# Charge flux in dipole derivatives and forces

When the atomic charges of a molecule depend on its geometry, displacing one nucleus does two things: it carries that atom's charge to a new place, and it redistributes charge among the atoms. The redistribution is called *charge flux*. It adds one term to the derivative of the dipole moment and one term to the force on each nucleus, and both terms are built from the same derivatives of the charges.

## 1. Premises and conventions

The molecule consists of $N$ sites $A, B, C,\dots$ at distinct nuclear positions $\mathbf R_A$. Four premises define the model and set the range of validity of the results.

1. **Point charges.** Site $B$ carries a point charge $q_B$ and no dipole or higher multipole.
2. **Charge conservation.** The total charge $Q=\sum_B q_B$ is the same at every geometry.
3. **Dependence on shape.** Each $q_B$ is a smooth function of the distances $R_{AC}=|\mathbf R_A-\mathbf R_C|$ within the molecule. It is therefore unchanged by a rigid translation, rotation or reflection of the molecule.
4. **Coupling to the surroundings.** Fixed external sources produce a potential $\phi(\mathbf r)$, smooth at the sites, and a field $\mathbf E=-\nabla\phi$. The charges $q_B$ do not depend on $\phi$. With $V_B=\phi(\mathbf R_B)$ the potential at site $B$, the energy is

$$
U=U_0+\sum_B q_BV_B . \tag{1}
$$

Here $U_0$ is the energy of the isolated molecule as a function of its geometry. It contains all interactions within the molecule, so $V_B$ contains no contribution from the molecule's own charges. Section 7 obtains Eq. (1) as the first order in $\phi$ of a model whose charges do respond to the potential.

We use SI units, write $e$ for the elementary charge and measure angles in radians in all formulas. Vectors are columns, $\mathbf a\,\mathbf b^{\mathsf T}$ is the matrix with elements $a_ib_j$, and $\mathbf 1$ is the $3\times3$ unit matrix. The gradient $\nabla_A$ is taken with respect to $\mathbf R_A$ with all other nuclei held fixed. The dipole moment is

$$
\boldsymbol\mu=\sum_B q_B\mathbf R_B , \tag{2}
$$

so that for a neutral pair of charges it points from the negative to the positive one.

## 2. Constraints on the charge flux

Define the flux vectors

$$
\mathbf g_{BA}=\nabla_A q_B=\frac{\partial q_B}{\partial\mathbf R_A}.
$$

The first index names the site whose charge changes and the second the nucleus that moves: a displacement $d\mathbf R_A$ changes $q_B$ by $\mathbf g_{BA}\cdot d\mathbf R_A$. Differentiating the total charge and using premise 2 gives

$$
\sum_B\mathbf g_{BA}=\nabla_AQ=\mathbf 0\qquad\text{for each }A. \tag{3}
$$

Whatever charge one site gains, the others lose.

Two further constraints follow from premise 3. Let $\mathbf n_{AC}=(\mathbf R_A-\mathbf R_C)/R_{AC}$ be the unit vector from $C$ to $A$. Since $\nabla_AR_{AC}=\mathbf n_{AC}$, the chain rule gives

$$
\mathbf g_{BA}=\sum_{C\ne A}\frac{\partial q_B}{\partial R_{AC}}\,\mathbf n_{AC}. \tag{4}
$$

Sum this over the moving nucleus $A$. Each pair of sites then occurs twice with the same coefficient, once with $\mathbf n_{AC}$ and once with $\mathbf n_{CA}=-\mathbf n_{AC}$, and the two contributions cancel. If we first take the vector product with $\mathbf R_A$ and then sum, each pair contributes a multiple of $(\mathbf R_A-\mathbf R_C)\times\mathbf n_{AC}$, which vanishes because the two vectors are parallel. Hence, for each $B$,

$$
\sum_A\mathbf g_{BA}=\mathbf 0,\qquad \sum_A\mathbf R_A\times\mathbf g_{BA}=\mathbf 0 . \tag{5}
$$

Equation (3) is a sum over the receiving site and expresses charge conservation. Equations (5) are sums over the moving nucleus and express the absence of flux in a rigid motion.

## 3. The dipole derivative

The derivative of the dipole with respect to the position of nucleus $A$ is a matrix $\mathbf P_A$, the *atomic polar tensor*. We let its row index label the dipole component and its column index the displacement:

$$
(\mathbf P_A)_{ij}=\frac{\partial\mu_i}{\partial R_{A,j}},\qquad d\boldsymbol\mu=\sum_A\mathbf P_A\,d\mathbf R_A .
$$

Apply the product rule to Eq. (2). The nuclear coordinates are independent, so $\partial R_{B,i}/\partial R_{A,j}=\delta_{AB}\delta_{ij}$, and

$$
\frac{\partial\mu_i}{\partial R_{A,j}}=\sum_B\left(q_B\,\delta_{AB}\delta_{ij}+R_{B,i}\frac{\partial q_B}{\partial R_{A,j}}\right).
$$

In matrix form,

$$
\boxed{\;\mathbf P_A=\frac{\partial\boldsymbol\mu}{\partial\mathbf R_A}=q_A\mathbf 1+\sum_B\mathbf R_B\,\mathbf g_{BA}^{\mathsf T}\;} \tag{6}
$$

The first term is the dipole change from carrying the charge $q_A$ along with its nucleus; it is parallel to the displacement. The second is the dipole of the redistributed charge. Its direction is set by the positions of the sites that gain and lose charge, so it need not be parallel to the displacement, and $\mathbf P_A$ need not be symmetric.

**Independence of the origin.** The flux term contains absolute positions. Moving the origin to a fixed point $\mathbf a$ replaces each $\mathbf R_B$ by $\mathbf R_B-\mathbf a$ and leaves the distances, and with them the charges and flux vectors, unchanged. The flux term changes by

$$
-\,\mathbf a\Big(\sum_B\mathbf g_{BA}\Big)^{\mathsf T}=\mathbf 0,
$$

where Eq. (3) has been used. Thus $\mathbf P_A$ is independent of the origin. This holds for an ion too: its dipole changes by $-Q\mathbf a$, a constant that drops out on differentiation.

**Rigid motions.** Summing Eq. (6) over $A$ and using the first of Eqs. (5) gives

$$
\sum_A\mathbf P_A=Q\,\mathbf 1 . \tag{7}
$$

For an infinitesimal rotation, $d\mathbf R_A=d\boldsymbol\omega\times\mathbf R_A$. The cyclic property of the triple product turns $\mathbf g_{BA}\cdot(d\boldsymbol\omega\times\mathbf R_A)$ into $d\boldsymbol\omega\cdot(\mathbf R_A\times\mathbf g_{BA})$, whose sum over $A$ vanishes by the second of Eqs. (5). What remains is

$$
\sum_A\mathbf P_A\,(d\boldsymbol\omega\times\mathbf R_A)=d\boldsymbol\omega\times\boldsymbol\mu .
$$

The dipole turns with the molecule, as it would with fixed charges. A contribution of the flux to $d\boldsymbol\mu$ therefore requires a change of shape.

**Planar geometries.** If all sites lie in a plane with unit normal $\mathbf m$, every $\mathbf n_{AC}$ is perpendicular to $\mathbf m$. Equation (4) then gives $\mathbf g_{BA}\cdot\mathbf m=0$, and Eq. (6) gives $\mathbf P_A\mathbf m=q_A\mathbf m$. Within the model, the out-of-plane dipole derivative of a planar molecule equals the atomic charge, while the in-plane derivatives mix charge and flux.

## 4. The diatomic molecule

Let $\mathbf R_2-\mathbf R_1=R\,\mathbf n$, with $\mathbf n$ a unit vector, and write $q_2=q(R)$ and $q_1=Q-q(R)$. A prime denotes the derivative of a function of one variable. Since $\nabla_2R=\mathbf n$, the flux vectors for a displacement of nucleus 2 are $\mathbf g_{22}=q'\mathbf n$ and $\mathbf g_{12}=-q'\mathbf n$. Equation (6) becomes

$$
\mathbf P_2=q\,\mathbf 1+(\mathbf R_2-\mathbf R_1)\,q'\,\mathbf n^{\mathsf T}=q\,\mathbf 1+Rq'\,\mathbf n\mathbf n^{\mathsf T},
$$

and Eq. (7) gives $\mathbf P_1=Q\mathbf 1-\mathbf P_2$. The matrix $\mathbf P_2$ has the eigenvalue $q$ for the two directions perpendicular to the bond and $q+Rq'$ along the bond.

For a neutral molecule $\boldsymbol\mu=\mu\,\mathbf n$ with the signed magnitude $\mu=qR$, and the eigenvalue along the bond is the slope of the dipole function:

$$
\boxed{\;\frac{d\mu}{dR}=q+R\,\frac{dq}{dR}\;} \tag{8}
$$

The charge $\mu/R$ that reproduces the dipole and the charge $d\mu/dR$ that reproduces its slope thus differ by $Rq'$. Where $q'\neq0$, no fixed charge reproduces both. The slope has the sign opposite to that of $q$ when $Rq'/q<-1$, and at a bond length where $q=0$ the dipole vanishes while its slope is $Rq'$.

## 5. The force

The force on nucleus $A$ is $\mathbf F_A=-\nabla_AU$. In the sum in Eq. (1), both factors of each product depend on the geometry. The potential $V_B=\phi(\mathbf R_B)$ depends on the position of site $B$ and on no other nuclear position, because the sources are fixed. Hence $\nabla_AV_B=-\delta_{AB}\,\mathbf E(\mathbf R_A)$, and the product rule gives

$$
\boxed{\;\mathbf F_A=-\nabla_AU_0+q_A\,\mathbf E(\mathbf R_A)-\sum_BV_B\,\frac{\partial q_B}{\partial\mathbf R_A}\;} \tag{9}
$$

The first term is the force within the isolated molecule. We call the second the *charge force* and the third the *flux force*,

$$
\mathbf F_A^{\rm flux}=-\sum_BV_B\,\mathbf g_{BA}.
$$

The charge force is determined by the field at the nucleus on which it acts. The flux force is determined by the potentials at all sites whose charges change when that nucleus moves, and it drives the nucleus in the direction that transfers positive charge from higher to lower potential. It can act on a nucleus at which the field is zero.

**Independence of the zero of potential.** Adding a constant $V_0$ to $\phi$ changes the flux force by $-V_0\sum_B\mathbf g_{BA}$, which is zero by Eq. (3). The same constraint that frees the dipole derivative from the choice of origin frees the force from the choice of the zero of potential.

**No net force or torque.** Exchanging the order of summation and using Eqs. (5),

$$
\sum_A\mathbf F_A^{\rm flux}=-\sum_BV_B\sum_A\mathbf g_{BA}=\mathbf 0,
$$

$$
\sum_A\mathbf R_A\times\mathbf F_A^{\rm flux}=-\sum_BV_B\sum_A\mathbf R_A\times\mathbf g_{BA}=\mathbf 0 .
$$

The flux forces deform the molecule. At a given geometry, the total force and torque are those on a rigid set of charges with the values $q_B$ of that geometry.

**Uniform field.** For constant $\mathbf E$ the potentials are $V_B=V_0-\mathbf E\cdot\mathbf R_B$. The constant drops out, and the field-dependent part of Eq. (9) is

$$
\mathbf F_A+\nabla_AU_0=q_A\mathbf E+\sum_B(\mathbf E\cdot\mathbf R_B)\,\mathbf g_{BA}=\mathbf P_A^{\mathsf T}\,\mathbf E . \tag{10}
$$

The last step uses Eq. (6). The transpose appears because the field is contracted with the dipole index of $\mathbf P_A$. Equation (10) is the gradient of $\boldsymbol\mu\cdot\mathbf E$: one matrix gives both the dipole produced by a displacement and the force produced by a uniform field. In a nonuniform field the potential differences between sites are not fixed by the field at one point, and Eq. (9) must be used.

**Two molecules.** Let the sites $B$ belong to one molecule and the sites $C$ to another, each molecule obeying premises 1 to 3. Their Coulomb energy is

$$
\sum_B\sum_C\frac{q_Bq_C}{4\pi\varepsilon_0R_{BC}}=\sum_Bq_BV_B,\qquad V_B=\sum_C\frac{q_C}{4\pi\varepsilon_0R_{BC}} .
$$

Moving a nucleus of the first molecule changes neither the positions nor the charges of the second, which therefore acts as a fixed source in that derivative. Equation (9) applies to each molecule, with $V_B$ and $\mathbf E$ produced by the other.

## 6. The flux force and conservation of energy

Carry the nuclei around a closed path in configuration space. The work done by the charge forces is

$$
W_{\rm ch}=\oint\sum_Bq_B\,\mathbf E(\mathbf R_B)\cdot d\mathbf R_B=-\oint\sum_Bq_B\,dV_B=\oint\sum_BV_B\,dq_B .
$$

The last step is an integration by parts, with no boundary term because $\sum_Bq_BV_B$ returns to its initial value. The work done by the flux forces is

$$
W_{\rm flux}=-\oint\sum_BV_B\sum_A\mathbf g_{BA}\cdot d\mathbf R_A=-\oint\sum_BV_B\,dq_B=-W_{\rm ch}.
$$

The two cancel, but neither need vanish separately. Take the neutral diatomic in a uniform field of magnitude $E$, with its axis at an angle $\psi$ to the field. The charge forces do the work $qE\,d(R\cos\psi)$. Choose a cycle of four steps: stretch from $R_a$ to $R_b$ at $\psi=0$, turn to $\psi=\pi$, compress to $R_a$, and turn back. The stretch and the compression each contribute $E\int_{R_a}^{R_b}q\,dR$. The two turns contribute $-2Eq(R_b)R_b$ and $+2Eq(R_a)R_a$. Adding them and integrating by parts,

$$
W_{\rm ch}=2E\left(\int_{R_a}^{R_b}q\,dR-\Big[qR\Big]_{R_a}^{R_b}\right)=-2E\int_{R_a}^{R_b}R\,q'\,dR .
$$

This is nonzero if $q$ rises or falls throughout the interval. Equations of motion that use geometry-dependent charges but omit the flux force would then change the energy of the molecule on each cycle, although the field is static. The flux force restores a conservative force field.

## 7. Charges that respond to the potential

To see how Eq. (9) relates to charges that adjust to their surroundings, replace premise 4, for this section, by a variational rule. Let a neutral diatomic with charges $\xi$ on site 2 and $-\xi$ on site 1 have the internal energy

$$
u(\xi,R)=u_0(R)+\chi(R)\,\xi+\tfrac12\eta(R)\,\xi^2,\qquad\eta>0,
$$

and let $\xi$ minimise $u+\xi\,\Delta V$, where $\Delta V=V_2-V_1$. Setting the derivative with respect to $\xi$ to zero gives

$$
\xi^*=q-\frac{\Delta V}{\eta},\qquad q(R)=-\frac{\chi}{\eta},
$$

where $q$ is the charge in the isolated molecule. The minimum energy is

$$
U=U_0+q\,\Delta V-\frac{(\Delta V)^2}{2\eta},\qquad U_0=u_0-\frac{\chi^2}{2\eta}.
$$

To first order in the potential this is Eq. (1).

Because the energy is stationary in $\xi$, the change of $\xi^*$ with geometry does not contribute to its gradient. The force on nucleus 2 is therefore $\xi^*\mathbf E(\mathbf R_2)-\mathbf n\,\partial u/\partial R$, with the partial derivative taken at fixed $\xi=\xi^*$, and no flux term is visible. Now insert $\xi^*$ into $\partial u/\partial R=u_0'+\chi'\xi+\tfrac12\eta'\xi^2$. Using $U_0'=u_0'+\chi'q+\tfrac12\eta'q^2$ and $q'=-(\chi'+\eta'q)/\eta$, we find

$$
-\left.\frac{\partial u}{\partial R}\right|_{\xi^*}=-U_0'-q'\,\Delta V-\frac{\eta'\,(\Delta V)^2}{2\eta^2}.
$$

The term $-q'\Delta V$ is the flux force of Eq. (9) along $\mathbf n$. In the variational description it appears as the change of the internal force caused by the induced charge, and adding it separately would count it twice. The two descriptions give the same force to first order in the potential.

## 8. The bend of a symmetric triatomic molecule

We return to premises 1 to 4 and apply them to a neutral model of water, with a central site O and two equivalent sites $\mathrm H_1$ and $\mathrm H_2$. The bond angle $\theta$, with $0<\theta<\pi$, is a function of the three distances by the law of cosines. We assume that the charges depend on the geometry through this angle:

$$
q_1=q_2=q(\theta),\qquad q_{\rm O}=-2q(\theta).
$$

Put O at the origin and the molecule in the $xz$ plane, with the bisector along $+z$ and both bonds of length $r$. With $s=\sin(\theta/2)$ and $c=\cos(\theta/2)$, the hydrogen sites are at $\mathbf R_{1,2}=r\,\mathbf u_{1,2}$, where $\mathbf u_{1,2}=(\pm s,0,c)$ are the unit vectors along the bonds.

### Flux vectors and dipole derivative

Differentiating $\cos\theta=\mathbf u_1\cdot\mathbf u_2$ with respect to $\mathbf R_1$ gives $-\sin\theta\,\nabla_1\theta=(\mathbf u_2-\cos\theta\,\mathbf u_1)/r$, and likewise for site 2. Inserting the components,

$$
\nabla_1\theta=\frac{\mathbf t_1}{r},\qquad\nabla_2\theta=\frac{\mathbf t_2}{r},\qquad\mathbf t_{1,2}=(\pm c,0,-s).
$$

Each $\mathbf t$ is the in-plane unit vector perpendicular to its bond, pointing in the direction that opens the angle. The flux vectors for a displacement of $\mathrm H_1$ are $\mathbf g_{11}=\mathbf g_{21}=q'\mathbf t_1/r$ and $\mathbf g_{{\rm O}1}=-2q'\mathbf t_1/r$, which satisfy Eq. (3). Since $\mathbf R_1+\mathbf R_2=2rc\,\hat{\mathbf z}$, Eq. (6) gives

$$
\mathbf P_1=q\,\mathbf 1+2q'c\,\hat{\mathbf z}\,\mathbf t_1^{\mathsf T}=
\begin{pmatrix}q&0&0\\0&q&0\\2q'c^2&0&q-2q'cs\end{pmatrix}.
$$

This matrix is not symmetric when $q'\ne0$, and its out-of-plane element is $q$, as Section 3 requires. The matrix $\mathbf P_2$ follows on replacing $\mathbf t_1$ by $\mathbf t_2$.

In the symmetric bend we hold the bond lengths, the position of O, the molecular plane and the bisector fixed. Each bond turns through half the change of angle, so $d\mathbf R_{1,2}/d\theta=\tfrac12r\,\mathbf t_{1,2}$. Then $d\boldsymbol\mu/d\theta=\tfrac12r(\mathbf P_1\mathbf t_1+\mathbf P_2\mathbf t_2)$, and with $\mathbf t_1+\mathbf t_2=-2s\,\hat{\mathbf z}$ this vector lies along $z$, with the component

$$
\frac{d\mu}{d\theta}=-qr\sin\frac\theta2+2rq'\cos\frac\theta2 . \tag{11}
$$

Direct differentiation of $\mu=2qr\cos(\theta/2)$ gives the same result. For $q>0$ the first term is negative, since opening the angle shortens the projection of each bond on the axis. For $q'>0$ the second term opposes it, since opening the angle also increases the charges.

### The bending force

Let the external potential be symmetric under $x\to-x$. Both hydrogen sites then have the same potential relative to oxygen, $\Delta V=V_1-V_{\rm O}=V_2-V_{\rm O}$, and the same tangential field, $E_t=\mathbf E(\mathbf R_1)\cdot\mathbf t_1=\mathbf E(\mathbf R_2)\cdot\mathbf t_2$. By Eq. (9), the field-dependent force on $\mathrm H_1$ is

$$
q\,\mathbf E(\mathbf R_1)-\frac{2q'\,\Delta V}{r}\,\mathbf t_1 .
$$

The generalised force $G$ is the work done by these forces per unit increase of $\theta$. Projecting on $\tfrac12r\,\mathbf t_1$ and adding the equal contribution of $\mathrm H_2$ gives

$$
G=qr\,E_t-2q'\,\Delta V . \tag{12}
$$

Take $U_0=\tfrac12k(\theta-\theta_0)^2$ with $k>0$. Equilibrium requires $k(\theta-\theta_0)=G(\theta)$. The function $G$ is proportional to the strength of the external potential, so replacing $G(\theta)$ by $G(\theta_0)$ changes the solution at second order in that strength. To first order,

$$
\delta\theta=\theta-\theta_0=\frac{qr\,E_t-2q'\,\Delta V}{k}, \tag{13}
$$

with all quantities on the right evaluated at $\theta_0$. The charge force responds to the field across the bonds. The flux force responds to the potential drop along them, which is the line integral of the field along each bond. When $\Delta V<0$, the angle opens if $q'$ exceeds the threshold

$$
q'_{\rm c}=\frac{qr\,E_t}{2\,\Delta V}. \tag{14}
$$

### Uniform field

For $\mathbf E=E\,\hat{\mathbf z}$ we have $E_t=-Es$ and $\Delta V=-Erc$. Equations (11), (13) and (14) give

$$
\delta\theta=\frac Ek\,\frac{d\mu}{d\theta},\qquad q'_{\rm c}=\frac q2\tan\frac{\theta_0}{2}. \tag{15}
$$

For $q>0$, a field parallel to the dipole ($E>0$) closes the angle if $q'<q'_{\rm c}$ and opens it if $q'>q'_{\rm c}$. Reversing the field reverses the first-order change.

### Two negative charges facing the hydrogen sites

As a model of two anionic sites on an oxide surface, fix two point charges $-Q_s$, with $Q_s>0$, at $D\mathbf u_1$ and $D\mathbf u_2$. They lie on the extensions of the undistorted bonds, at a distance $D>r$ from O. Write $K=Q_s/(4\pi\varepsilon_0)$. At $\theta=\theta_0$ each hydrogen site is at the distance $D-r$ from the nearer charge and

$$
d=\sqrt{r^2+D^2-2rD\cos\theta_0}
$$

from the farther one. The field of the nearer charge is directed along the bond and does not contribute to $E_t$. The field of the farther charge at $\mathrm H_1$ is $K(D\mathbf u_2-r\mathbf u_1)/d^3$. With $\mathbf t_1\cdot\mathbf u_1=0$ and $\mathbf t_1\cdot\mathbf u_2=-\sin\theta_0$, we obtain

$$
E_t=-\frac{KD\sin\theta_0}{d^3},\qquad\Delta V=-K\left(\frac1{D-r}+\frac1d-\frac2D\right). \tag{16}
$$

Since $d\le D+r$, the bracket is at least $2r^2/[D(D^2-r^2)]$, so $\Delta V<0$. For positive $q$ and $q'$, the charge force therefore closes the angle and the flux force opens it.

At the oxygen site the two charges produce a field along $+z$ of magnitude

$$
E_{\rm O}=\frac{2K}{D^2}\cos\frac{\theta_0}{2}.
$$

For $D\gg r$ the bracket in Eq. (16) approaches $r(1+\cos\theta_0)/D^2=2rc^2/D^2$, and $d$ approaches $D$ in ratio. Then $\Delta V\to-E_{\rm O}rc$ and $E_t\to-E_{\rm O}s$, which are the values for a uniform field $E_{\rm O}$.

## 9. Numerical illustration

All parameters here are assumed round values, and the results are those of the model. Take the bond length $r$ = 1.0 Å, the angle $\theta_0$ = 105° and the bending constant $k$ = 4.5 eV/rad². Let the hydrogen charge be linear in the angle, with the value $q$ = 0.30 $e$ at $\theta_0$ and the slope $q'$ = 0.10 $e$/rad.

The dipole moment is 1.75 D (debye). In Eq. (11), the charge term is −1.14 D/rad and the flux term is 0.585 D/rad, so that $d\mu/d\theta$ = −0.558 D/rad. The flux cancels 51 percent of the slope that fixed charges would give.

For the external charges assume $Q_s$ = 0.20 $e$ and $D$ = 2.5 Å, which give $d$ = 2.92 Å and $E_{\rm O}$ = 5.61 V/nm. We compare their effect with that of a uniform field of the same magnitude, parallel or antiparallel to the dipole. The table lists the two parts of Eq. (13) and their sum. Its last row is the angle change found by minimising Eq. (1) numerically with respect to $\theta$, without linearisation.

| Quantity | Uniform, parallel | Uniform, antiparallel | Two charges |
|---|---|---|---|
| $E_t$ (V/nm) | −4.45 | 4.45 | −2.78 |
| $\Delta V$ (V) | −0.342 | 0.342 | −0.601 |
| Charge part of $\delta\theta$ (degrees) | -1.70 | 1.70 | -1.06 |
| Flux part of $\delta\theta$ (degrees) | 0.87 | -0.87 | 1.53 |
| $\delta\theta$, first order (degrees) | -0.83 | 0.83 | 0.47 |
| $\delta\theta$, minimised (degrees) | -0.81 | 0.86 | 0.44 |

In the uniform field the threshold of Eq. (15) is 0.195 $e$/rad, which is above the assumed slope. The parallel field closes the angle and the antiparallel field opens it; in both cases the flux reduces the response without changing its sign.

For the two charges, Eqs. (14) and (16) give a threshold of 0.0695 $e$/rad, which is below the assumed slope. Compared with the parallel uniform field, the field across the bonds is weaker and the potential drop along them is larger, so the flux force outweighs the charge force. As the charges are moved away, the first-order change passes through zero at $D$ = 3.48 Å, and at large distance it has the sign found for the parallel uniform field.

The distance $D$ is varied in the figure, which shows the first-order $\delta\theta$ and its two parts at fixed $Q_s$ = 0.20 $e$, $q$ = 0.30 $e$ and $q'$ = 0.10 $e$/rad, together with the response to a parallel uniform field equal to $E_{\rm O}$ at each distance. The flux part opens the angle and falls off faster than the charge part, which closes it, so the flux force prevails below $D$ = 3.48 Å and the charge force beyond. The uniform field closes the angle throughout.

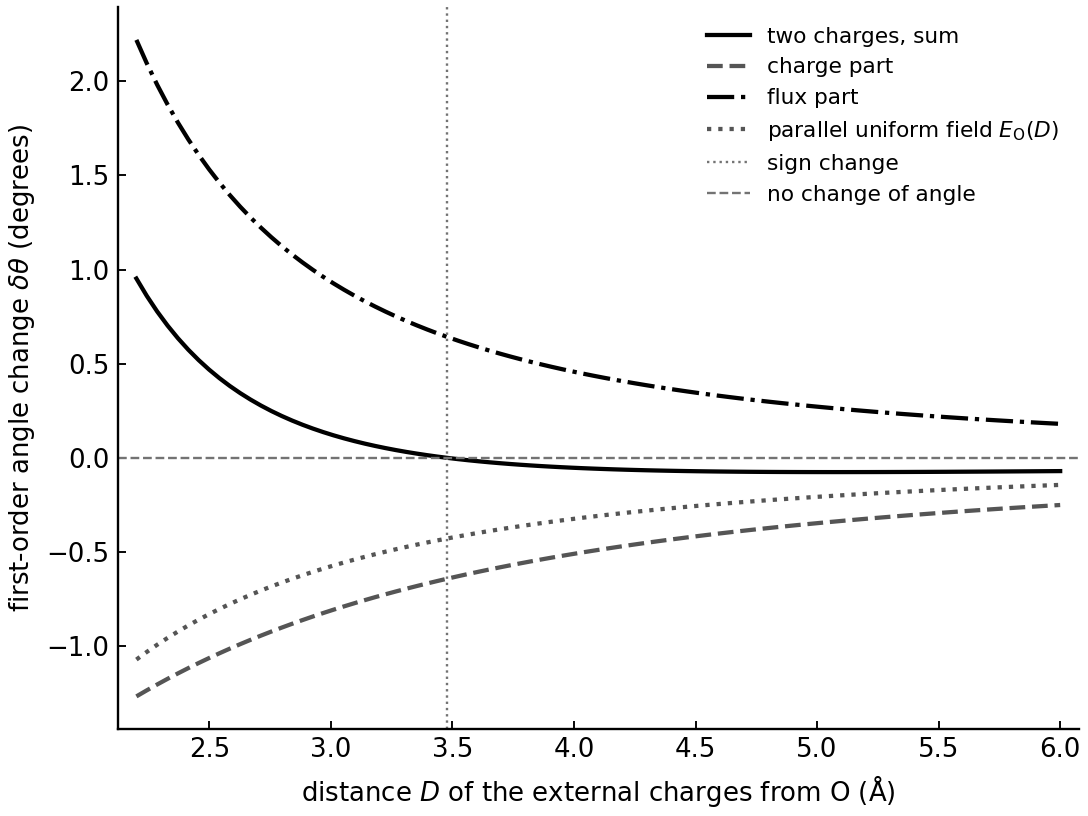

At the assumed distance, a model with fixed charges predicts to first order that the angle closes by 1.06°. With the same charges at $\theta_0$, the same dipole moment and the flux force included, the angle opens by 0.47°.